# Relaxation length of coupled interstitials and vacancies: limits and scaling

## Premises

I consider self-interstitials (I) and vacancies (V) in a silicon wafer under a doping source, at uniform temperature. The depth $x$ runs from the source face into the solid, and a flux $J=-D\,\partial C/\partial x$ is positive in that direction. The diffusivities $D_I$, $D_V$, the equilibrium concentrations $C_I^*$, $C_V^*$ and the bimolecular recombination coefficient $k$ are constants. The defects are dilute, do not drift and meet no bulk traps. The dopant is a tracer that does not enter the defect balance. Mass action with thermal generation of pairs gives

$$\frac{\partial C_I}{\partial t}=D_I\frac{\partial^2C_I}{\partial x^2}-R,\qquad \frac{\partial C_V}{\partial t}=D_V\frac{\partial^2C_V}{\partial x^2}-R,\qquad R=k\,(C_IC_V-C_I^*C_V^*).\tag{1}$$

I write the excesses as $u=C_I-C_I^*$ and $v=C_V-C_V^*$, and the relative excesses as $a=u/C_I^*$ and $b=v/C_V^*$. The source holds $a=a_0>0$ at $x=0$. Primes denote $d/dx$.

For numbers I use a model of silicon with very mobile vacancies. Its parameters are assumed round values, so every number below belongs to the model.

| Parameter | Assumed value |
|---|---|
| $D_I$ | 10⁻⁸ cm²/s |
| $D_V$ | 10⁻⁶ cm²/s |
| $C_I^*$ | 2 × 10¹² cm⁻³ |
| $C_V^*$ | 10¹² cm⁻³ |
| $k$ | 10⁻¹⁴ cm³/s |
| Surface excess $a_0$ | 1 |
| Wafer thickness $W$ | 500 µm |

## Dimensional analysis

Equation (1) is unchanged if I multiply all concentrations by one factor and divide $k$ by it. The number of defects therefore counts as a third dimension beside length and time. Five bulk constants and three dimensions leave two pure numbers, which I take as $D_V/D_I$ and

$$\rho=\frac{P_I}{P_V},\qquad P_I=D_IC_I^*,\qquad P_V=D_VC_V^*.$$

I call $P_I$ and $P_V$ the transport capacities. With the pair generation rate $g=kC_I^*C_V^*$, the steady form of (1) is

$$L_I^2\,a''=L_V^2\,b''=a+b+ab,\qquad L_I^2=\frac{P_I}{g}=\frac{D_I}{kC_V^*},\qquad L_V^2=\frac{P_V}{g}=\frac{D_V}{kC_I^*}.\tag{2}$$

Here $L_I$ is the diffusion length of an interstitial over its lifetime $1/(kC_V^*)$ among equilibrium vacancies, and $L_V$ is its counterpart for a vacancy. Since $L_I^2/L_V^2=\rho$, measuring depth in units of $L_I$ leaves $\rho$ as the single coefficient in (2). The ratio $D_V/D_I$ has dropped out of the steady problem. Any decay length of the linearized steady equations must then be $L_I$ times a function of $\rho$.

## The two kinds of steady mode

Subtracting the two steady equations in (1) removes $R$:

$$(D_Iu-D_Vv)''=0.\tag{3}$$

So $D_Iu-D_Vv$ is a linear function of depth, at any amplitude. Its slope is $-(J_I-J_V)$, and the difference of the fluxes is constant because each reaction removes or creates one defect of each kind.

Dropping the product $uv$ gives $R=k(C_V^*u+C_I^*v)$. I differentiate twice and insert $u''=R/D_I$ and $v''=R/D_V$, which yields $R''=R/L^2$ with

$$\boxed{\;\frac1{L^2}=k\left(\frac{C_V^*}{D_I}+\frac{C_I^*}{D_V}\right)=\frac1{L_I^2}+\frac1{L_V^2}\;}\tag{4}$$

The function left open by dimensional analysis is thus $L/L_I=(1+\rho)^{-1/2}$.

To build solutions I use $s=a+b$, which obeys $s''=s/L^2$, and $m=\rho a-b=(D_Iu-D_Vv)/P_V$, which is linear in $x$. Inverting,

$$a=\frac{s+m}{1+\rho},\qquad b=\frac{\rho s-m}{1+\rho}.\tag{5}$$

The exponential modes $e^{\mp x/L}$ have $m=0$, hence $b=\rho a$, and carry all the net recombination. The constant and linear modes have $s=0$, hence $b=-a$. They are in local equilibrium, and recombination does not damp them.

## The capacity ratio

Expanding (4) on either side gives

$$L=L_I\left(1-\frac{\rho}{2}+\frac{3\rho^2}{8}-\dots\right)\quad(\rho\ll1),\qquad L=L_V\left(1-\frac1{2\rho}+\frac{3}{8\rho^2}-\dots\right)\quad(\rho\gg1).$$

The shorter of the two lengths controls $L$, and it belongs to the species with the smaller capacity. The crossover is at $\rho=1$, where $L=L_I/\sqrt2$. "Very mobile vacancies" therefore has to mean $D_V\gg D_IC_I^*/C_V^*$, a condition that involves the concentrations as well as the diffusivities.

Logarithmic differentiation of (4), one constant at a time, gives the scaling exponents.

| Constant $X$ | $\partial\ln L/\partial\ln X$ | $\rho\to0$ | $\rho\to\infty$ |
|---|---|---|---|
| $k$ | $-1/2$ | $-1/2$ | $-1/2$ |
| $D_I$ | $1/[2(1+\rho)]$ | $1/2$ | $0$ |
| $C_V^*$ | $-1/[2(1+\rho)]$ | $-1/2$ | $0$ |
| $D_V$ | $\rho/[2(1+\rho)]$ | $0$ | $1/2$ |
| $C_I^*$ | $-\rho/[2(1+\rho)]$ | $0$ | $-1/2$ |

The model has $\rho$ = 0.0200, $L_I$ = 10 µm and $L_V$ = 70.7 µm, so that $L$ = 9.90 µm. The limiting value $L_I$ exceeds $L$ by 1.0 %. To reach the crossover I would have to lower $D_V$ to 2.00 × 10⁻⁸ cm²/s.

## Depth: the limit of small ρ is not uniform

I first take a half-space with bounded concentrations and a surface that keeps vacancies at equilibrium, $b(0)=0$. Boundedness makes $m$ constant and removes the growing exponential, so $m=\rho a_0$ and $s=a_0e^{-x/L}$. From (5),

$$a=a_0\,\frac{\rho+e^{-x/L}}{1+\rho},\qquad b=-a_0\,\frac{\rho\,(1-e^{-x/L})}{1+\rho}.\tag{6}$$

The vacancy deficit is bounded by $\rho a_0/(1+\rho)$, which is 1.96 % in the model. This is the sense in which the vacancies are held near equilibrium. Setting $\rho=0$ gives what I call the pinned model, $b=0$ and $a=a_0e^{-x/L_I}$.

At finite $\rho$ the interstitial excess levels off at the fraction $\rho/(1+\rho)$ of its surface value. For $\rho<1$ the exponential and the plateau are equal at

$$x_c=L\ln(1/\rho),$$

which is 38.7 µm. Beyond $x_c$ the plateau is the larger term, and the ratio of the true excess to the pinned one grows without bound. Because the dependence is logarithmic, a tenfold reduction of an already small $\rho$ at fixed $L_I$ moves $x_c$ deeper by about $L_I\ln 10$ = 23.0 µm.

A length read from the local logarithmic slope of (6) is

$$-\frac{a}{a'}=L\,(1+\rho\,e^{x/L}).$$

It equals $2L$ at $x_c$. At the surface it equals $L_I\sqrt{1+\rho}=L_I(1+\rho/2+\dots)$, or 10.1 µm. The surface slope and the decay length thus have first corrections of opposite sign, and their geometric mean is $L_I$.

The interstitial excess $a/a_0$ from (6) is plotted against depth on a logarithmic scale, at fixed $L_I$ = 10 µm, for the model's $\rho$ = 0.0200, for $\rho$ = 0.00200 (a tenfold $D_V$) and for the pinned model. The three curves nearly coincide close to the surface, but the model's curve bends toward its plateau around $x_c$ = 38.7 µm, while the pinned one keeps falling. The smaller $\rho$ lowers the plateau and moves the bend deeper without removing it.

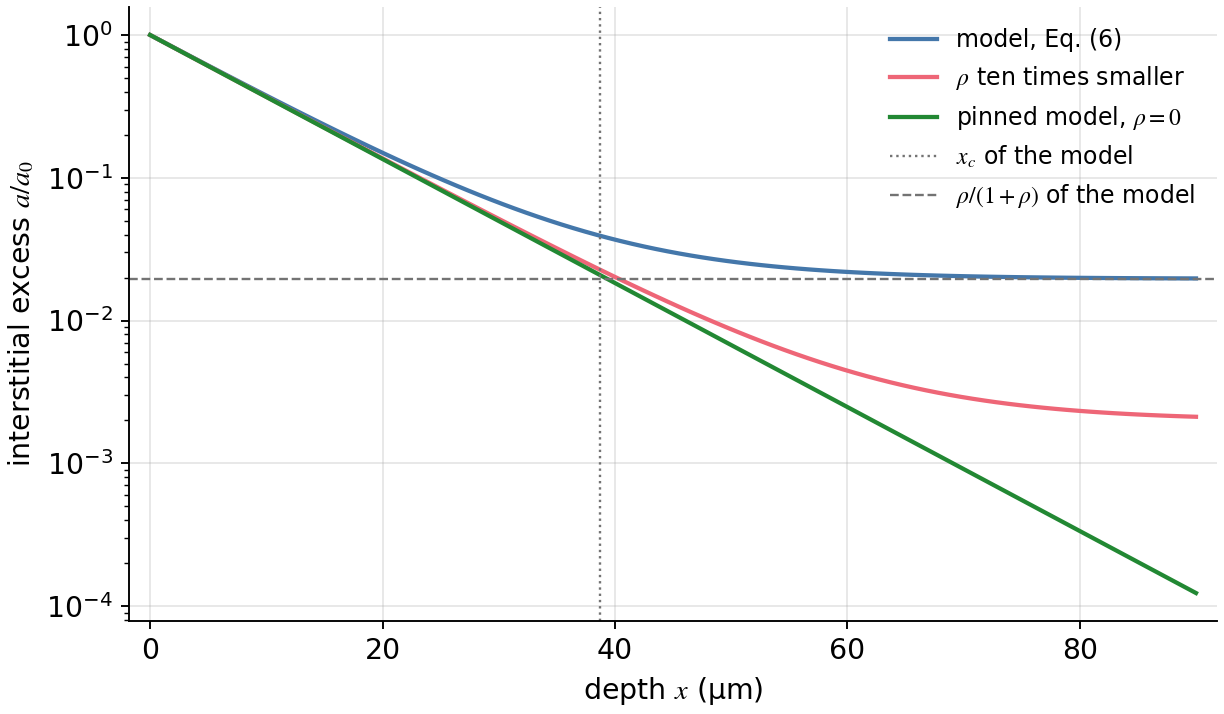

### What a tracer dopant sees

Let a dopant owe a fraction $f$ of its equilibrium diffusivity $D_A^*$ to interstitials and the rest to vacancies, each part being proportional to the concentration of its defect. Then $D_A/D_A^*-1=fa+(1-f)b$, and (6) gives

$$\frac{D_A}{D_A^*}-1=\frac{a_0}{1+\rho}\Big\{[f+(1-f)\rho]\,e^{-x/L}-(1-2f)\rho\Big\}.$$

For $f\ge1/2$ diffusion is enhanced at every depth. For $0<f<1/2$ the enhancement turns into retardation at

$$x_f=L\ln\frac{f+(1-f)\rho}{(1-2f)\rho}.$$

With an assumed $f$ = 0.2, the enhancement is 20 % at the surface, the sign changes at 28.6 µm, and the retardation at great depth is 1.18 %. As $\rho\to0$ the depth $x_f$ diverges, so the pinned model has no such reversal.

## Wafer thickness

Now I put a back face at $x=W$ with $a=b=0$, keep the front conditions, and define $\lambda=W/L$. The two combinations are

$$s=a_0\,\frac{\sinh[(W-x)/L]}{\sinh\lambda},\qquad m=\rho a_0\left(1-\frac xW\right).$$

For $W\to\infty$ at fixed $x$ they return (6). At finite $W$ the plateau becomes a linear ramp. The flux difference is $J_I-J_V=J_0$ with $J_0=P_Ia_0/W$, independent of $k$ and $D_V$. Differentiating (5) gives the interstitial fluxes at the two faces:

$$J_I(0)=J_0\,\frac{\rho+\lambda\coth\lambda}{1+\rho},\qquad J_I(W)=J_0\,\frac{\rho+\lambda/\sinh\lambda}{1+\rho}.\tag{7}$$

**Thin wafer, $\lambda\ll1$.** I use $\lambda\coth\lambda=1+\lambda^2/3+\dots$, $\lambda/\sinh\lambda=1-\lambda^2/6+\dots$ and $\lambda^2/(1+\rho)=W^2/L_I^2$ to get

$$J_I(0)=J_0\left(1+\frac{W^2}{3L_I^2}+\dots\right),\qquad J_I(W)=J_0\left(1-\frac{W^2}{6L_I^2}+\dots\right).$$

The first correction contains $L_I$ whatever the value of $\rho$, because at zeroth order in $\lambda$ the two faces keep $b=0$ throughout.

**Thick wafer, $\lambda\gg1$.** Expanding in $e^{-\lambda}$,

$$J_I(0)=\frac{P_Ia_0}{(1+\rho)L}\left(1+\frac\rho\lambda+2e^{-2\lambda}+\dots\right),\qquad J_I(W)=\frac{J_0}{1+\rho}\left(\rho+2\lambda e^{-\lambda}+\dots\right).$$

The injected flux stops depending on thickness once $\lambda$ is well above both 1 and $\rho$. The transmitted flux has a second crossover, from exponential decay to a $1/W$ law, at the root of

$$\frac{\lambda_c}{\sinh\lambda_c}=\rho .$$

The left side falls monotonically from 1 to 0, so there is one root for $\rho<1$. At small $\rho$ the condition becomes $\lambda_c\simeq\ln(2\lambda_c/\rho)$, and one iteration gives $\lambda_c\approx\ln(2/\rho)+\ln\ln(2/\rho)$. This estimate is 6.13 in the model, against the numerical root 6.47, which corresponds to a thickness of 64.1 µm.

The model wafer has $\lambda$ = 50.5 and lies beyond both crossovers. It takes in $J_I(0)$ = 1.98 × 10⁷ cm⁻² s⁻¹ and passes the fraction $J_I(W)/J_I(0)$ = 3.96 × 10⁻⁴ to the back face. The pinned model gives $1/\cosh(W/L_I)$ = 3.9 × 10⁻²² for that fraction. The ramp thus supplies nearly all the interstitial flux at the back face, although $L$ is close to $L_I$.

## Supply of vacancies at the surface

Each interstitial that recombines in the steady state consumes a vacancy, which in the half-space has to enter through the surface. I replace $b(0)=0$ by a finite supply, $J_V(0)=-\sigma v(0)$, with a surface reaction velocity $\sigma$. In scaled form this reads $Lb'(0)=B\,b(0)$, with the new pure number $B=\sigma L/D_V$.

To first order in $a_0$, the bounded solution with $a(0)=a_0$ is

$$a=a_0\left[p+(1-p)e^{-x/L}\right],\qquad b=a_0\left[-p+\rho(1-p)e^{-x/L}\right].$$

The surface condition requires $-\rho(1-p)=B[\rho(1-p)-p]$, so the plateau fraction is

$$p=\frac{\rho\,(1+B)}{B+\rho\,(1+B)}.\tag{8}$$

The surface changes the weights of the modes and leaves $L$ as it is. The two limits are

$$p=\frac{\rho}{1+\rho}+\frac{\rho}{(1+\rho)^2B}+\dots\quad(B\to\infty),\qquad p=1-\frac B\rho+\dots\quad(B\to0).$$

A surface that supplies no vacancies gives $a=a_0$ and $b=-a_0$ at all depths, and the decaying mode is absent.

For small $\rho$ and $a_0\ll1$ there are two separate crossovers. At $B=1$ the plateau is $2\rho/(1+2\rho)$, about twice its value for a perfect supply; with the model's bulk constants this happens at $\sigma=D_V/L$ = 0.00101 cm/s. At $B=\rho/(1-\rho)$ the plateau reaches half the surface value; for $a_0\ll1$ this happens at $\sigma$ = 2.06 × 10⁻⁵ cm/s.

The order of limits matters here. If I let $D_V\to\infty$ at fixed $\sigma$, both $\rho$ and $B$ vanish while $\rho/B=P_I/(C_V^*\sigma L)$ stays finite. Equation (8) then gives

$$p\to\frac{\sigma_c}{\sigma+\sigma_c},\qquad \sigma_c=\frac{P_I}{C_V^*L_I}=kC_I^*L_I,$$

with $\sigma_c$ = 2.00 × 10⁻⁵ cm/s in the model. Infinite mobility makes the vacancy profile flat, at the level $b=-pa_0$. Bringing that level to equilibrium takes the further condition $\sigma\gg\sigma_c$.

## Amplitude

To find the range of the linearization I return to the half-space with $b(0)=0$ and keep the product $ab$. Equation (3) and boundedness give $b=\rho(a-a_0)$. With $y=1+a$, $y_0=1+a_0$ and $c=1-\rho y_0$, I have $1+b=c+\rho y$, and (2) becomes

$$L_I^2\,y''=\rho y^2+cy-1.$$

At depth, $y$ tends to the positive root of the right side,

$$y_\infty=\frac{\Delta-c}{2\rho},\qquad \Delta=\sqrt{c^2+4\rho},$$

and the vacancy concentration tends to $C_V^*/y_\infty$. The remainder $\eta=y-y_\infty$ obeys $L_I^2\eta''=\Delta\,\eta+\rho\eta^2$. Multiplying by $\eta'$ and integrating from infinity gives $L_I^2\eta'^2=\Delta\,\eta^2+\tfrac23\rho\eta^3$, whose decaying solution is

$$\eta=\frac{3\Delta}{2\rho\,\sinh^2[(x+x_0)/2\Lambda]},\qquad \Lambda=\frac{L_I}{\sqrt\Delta}.\tag{9}$$

The constant $x_0>0$ is fixed by $\eta(0)=y_0-y_\infty$, and the tail falls as $e^{-x/\Lambda}$. Since $\Delta=1/y_\infty+\rho y_\infty$, the tail length $\Lambda$ is given by (4) with the concentrations at great depth in place of $C_I^*$ and $C_V^*$.

**Weak injection.** From $\Delta^2=(1+\rho)^2-2\rho(1-\rho)a_0+\rho^2a_0^2$ I obtain

$$\frac\Lambda L=1+\frac{\rho(1-\rho)}{2(1+\rho)^2}\,a_0+\dots,\qquad y_\infty-1=\frac{\rho a_0}{1+\rho}\left[1+\frac{\rho a_0}{(1+\rho)^2}+\dots\right].$$

For small $\rho$ both corrections are of order $\rho a_0$. The ratio of the quadratic to the linear term in the equation for $\eta$ is at most $\rho a_0/\Delta$, which is of the same order. With mobile vacancies and a surface that holds them at equilibrium, the linear theory therefore requires $\rho a_0\ll1$, and $a_0$ itself need not be small. In the model the leading corrections are 0.94 % for the length and 1.9 % for the plateau.

**Crossover.** For $\rho<1$, $\Delta$ has its minimum $2\sqrt\rho$ at $c=0$, that is, at $y_0=1/\rho$. There $D_IC_I(0)=D_VC_V^*$, so the injected interstitials match the capacity of the equilibrium vacancies. The tail length takes its maximum $L_I(4\rho)^{-1/4}$, and the deep vacancy concentration has fallen to $\sqrt\rho\,C_V^*$.

**Strong injection.** For $y_0\to\infty$ at fixed $\rho$, $\Delta=\rho y_0-1+O(1/y_0)$, so

$$\Lambda=\frac{L_V}{\sqrt{y_0}}\left(1+\frac1{2\rho y_0}+\dots\right),\qquad y_0-y_\infty\to\frac1\rho .$$

The leading length is $\sqrt{D_V/[kC_I(0)]}$, the diffusion length of a vacancy among the injected interstitials. The drop in $a$ across the layer saturates at $1/\rho$, because $b=\rho(a-a_0)$ cannot fall below $-1$.

For the model, (9) gives the following values; the third row is the crossover.

| $a_0$ | $\Lambda$ (µm) | $C_I(\infty)/C_I^*$ | $C_V(\infty)/C_V^*$ |
|---|---|---|---|
| 1 | 10.0 | 1.02 | 0.980 |
| 10 | 11.0 | 1.24 | 0.805 |
| 49 | 18.8 | 7.07 | 0.141 |
| 200 | 5.74 | 151 | 0.00661 |

## When k depends on the mobility

So far I have varied $D_V$ at fixed $k$. For dilute partners with no long-range force, which react with an intrinsic coefficient $k_r$ at a capture radius $r_c$, the Collins–Kimball relation gives

$$\frac1k=\frac1{k_r}+\frac1{k_D},\qquad k_D=4\pi r_c(D_I+D_V).$$

Let $L_r$ and $L_D$ be the values of (4) at $k=k_r$ and $k=k_D$. Since $L^2\propto1/k$, I have $L^2=L_r^2+L_D^2$, and

$$L=L_r\left(1+\frac{k_r}{2k_D}+\dots\right)\quad(k_r\ll k_D),\qquad L=L_D\left(1+\frac{k_D}{2k_r}+\dots\right)\quad(k_r\gg k_D).$$

The crossover is at $k_r=k_D$. In the diffusion-limited regime with $\rho\ll1$ and $D_V\gg D_I$, the length is $L\simeq[D_I/(4\pi r_cD_VC_V^*)]^{1/2}$, so faster vacancies shorten it. At fixed $k_r$ and $r_c$ the full exponent is

$$\frac{\partial\ln L}{\partial\ln D_V}=\frac{\rho}{2(1+\rho)}-\frac{k}{2k_D}\,\frac{D_V}{D_I+D_V}.$$

With an assumed $r_c$ = 0.5 nm, the model has $k/k_D$ = 0.0158 and $L_D$ = 1.24 µm, so it is reaction-limited. The two terms of the exponent have magnitudes 0.0098 and 0.0078 and partly cancel. A correction of first order in $\rho$ is therefore meaningful once I have said whether $k$ or $k_r$ is held fixed.

## Time needed to reach the steady state

In the wafer with fixed concentrations on both faces, the departure from the steady profile of the linearized problem is a sum of terms $\sin(qx)\,e^{-\gamma t}$, with $q=n\pi/W$ and $n=1,2,\dots$ By the linearized form of (1), the rates $\gamma$ are the eigenvalues of

$$M=\begin{pmatrix}D_Iq^2+kC_V^*&kC_I^*\\ kC_V^*&D_Vq^2+kC_I^*\end{pmatrix},\qquad \det M=D_ID_V\,q^2\left(q^2+\frac1{L^2}\right).$$

The zeros of the determinant, $q=0$ and $q=\pm i/L$, are the steady modes found above. A diagonal rescaling makes $M$ symmetric, and $q^2$ multiplies a positive diagonal matrix, so both rates are real and increase with $q$. The slowest transient has $n=1$.

For $D_V>D_I$ I define $\nu=k(C_I^*+C_V^*)$, $\phi=C_V^*/(C_I^*+C_V^*)$ and $\zeta=(D_V-D_I)q^2/\nu$. The smaller eigenvalue is

$$\gamma_-=D_Iq^2+\frac\nu2\left[1+\zeta-\sqrt{(1+\zeta)^2-4\phi\zeta}\right].\tag{10}$$

Its expansions are

$$\gamma_-=D_{\rm eff}\,q^2-\nu\phi(1-\phi)\zeta^2+\dots\quad(\zeta\ll1),\qquad D_{\rm eff}=\frac{P_I+P_V}{C_I^*+C_V^*},$$

$$\gamma_-=D_Iq^2+kC_V^*\left(1-\frac{1-\phi}{\zeta}+\dots\right)\quad(\zeta\gg1).$$

At large $\zeta$ I recover the rate of the pinned model, $D_Iq^2+kC_V^*$. At small $\zeta$ the two species relax together with the diffusivity $D_{\rm eff}$. The leading terms are equal at $\zeta=1$, which for $n=1$ is the thickness $W_t=\pi\sqrt{(D_V-D_I)/\nu}$.

The model has $W_t$ = 180 µm, and its wafer is on the thick side, with $\zeta$ = 0.130. Equation (10) gives $1/\gamma_-$ = 810 s, against 745 s from the leading small-$\zeta$ term. Both are longer than the interstitial lifetime $1/(kC_V^*)$ = 100 s. Within the linearized model, the steady wafer profile, ramp included, is reached once the boundary values have stayed constant for a time long compared with $1/\gamma_-$.

## The crossovers together

For $\rho<1$ and $D_V>D_I$, each row below marks a change of regime under the boundary conditions of its own section.

| Quantity varied | Crossover | Model value | Change on passing it upward |
|---|---|---|---|
| $D_V$ | $\rho=1$ | 2.00 × 10⁻⁸ cm²/s | $L$ passes from $L_V$ to $L_I$ |
| Depth | $x=L\ln(1/\rho)$ | 38.7 µm | exponential gives way to plateau |
| Thickness, steady | $\lambda/\sinh\lambda=\rho$ | 64.1 µm | back-face flux turns to a $1/W$ law |
| Thickness, transient | $\zeta=1$ | 180 µm | joint diffusion sets the settling time |
| $\sigma$ | $B=\rho/(1-\rho)$, for $a_0\ll1$ | 2.06 × 10⁻⁵ cm/s | decaying mode outweighs the plateau at the surface |
| $a_0$ | $\rho(1+a_0)=1$ | 49 | vacancies are depleted and $\Lambda$ starts to shrink |
| $k_r$ | $k_r=k_D$ | 6.35 × 10⁻¹³ cm³/s | recombination becomes diffusion-limited |